# How a phonon removes an Auger threshold

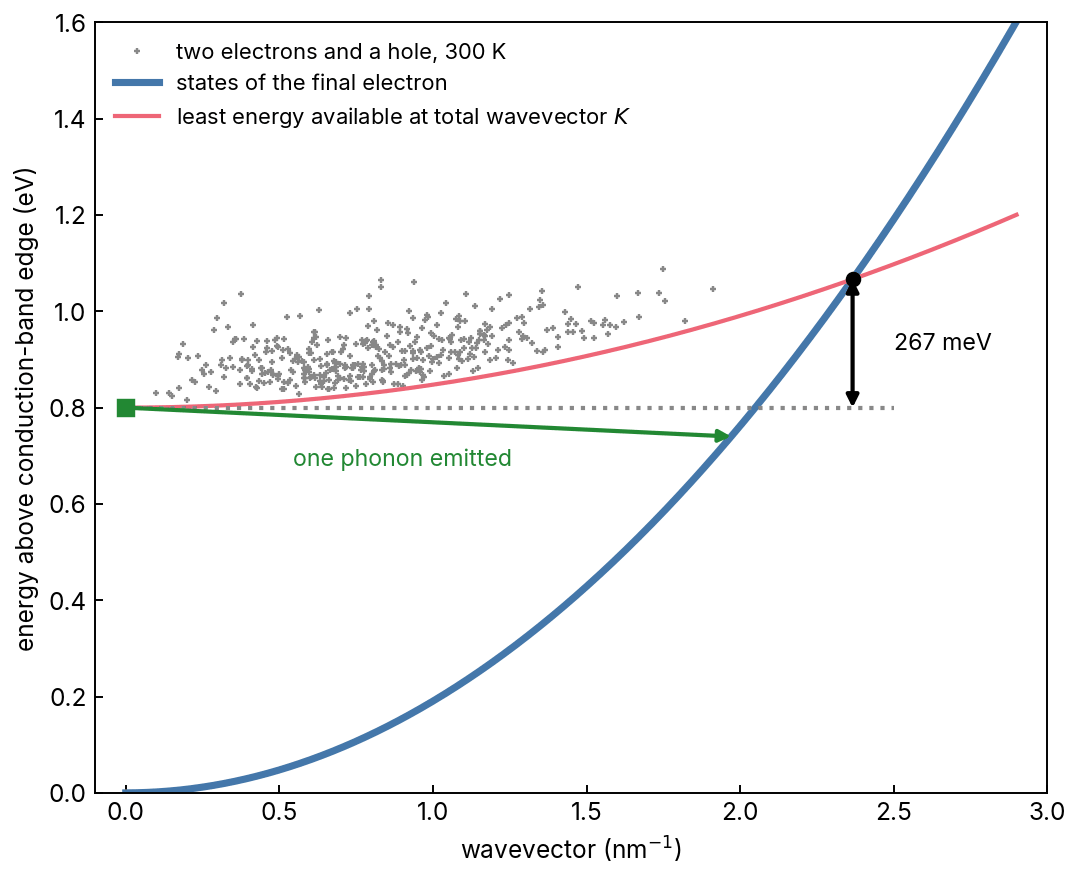

Two electrons and a hole meet in a model semiconductor with parabolic bands. One electron fills the hole; the other takes up the energy released. Each grey cross marks the total wavevector $K$ of such a trio and the energy available to the final electron.

## Without a phonon

**1. Which crosses can recombine directly?**

Only those on the blue curve, because the final electron must take over both coordinates of the cross. Count how many of the 400 do.

**2. Why isn't the threshold where the dotted line meets the blue curve?**

Go straight up from that meeting point to the salmon curve: the gap is about 0.2 eV. Carrying wavevector $K$ costs the trio at least $x=\hbar^2K^2/2M$, where $M$ is its total mass, so no trio has as little energy as the dotted line there. The final electron has mass $M/4$ and needs $4x$. The curves therefore cross when $4x=0.8\ \text{eV}+x$, which gives the marked barrier, $x=267$ meV.

## With a phonon

**3. Which matters more, the phonon's energy or its wavevector?**

Take the energy alone. The arrow drops by 0.06 eV, so the condition becomes $3x=0.74$ eV and the barrier is still 247 meV. Now add the arrow's horizontal reach, and even carriers at rest, the green square, arrive on the blue curve. The wavevector removes the barrier; the energy barely shifts it.

**4. What happens to the two routes on cooling to 100 K?**

The cloud contracts towards the green square, away from the black dot. The direct route's Boltzmann factor, $e^{-267\,\text{meV}/k_BT}$, shrinks by about $10^{9}$ from its value at 300 K. The green arrow keeps its starting point, and spontaneous emission needs no thermal phonons. With constant matrix elements and nondegenerate carriers, the assisted rate coefficient falls by only a third. Its price is a second-order process, a small factor that doesn't freeze out.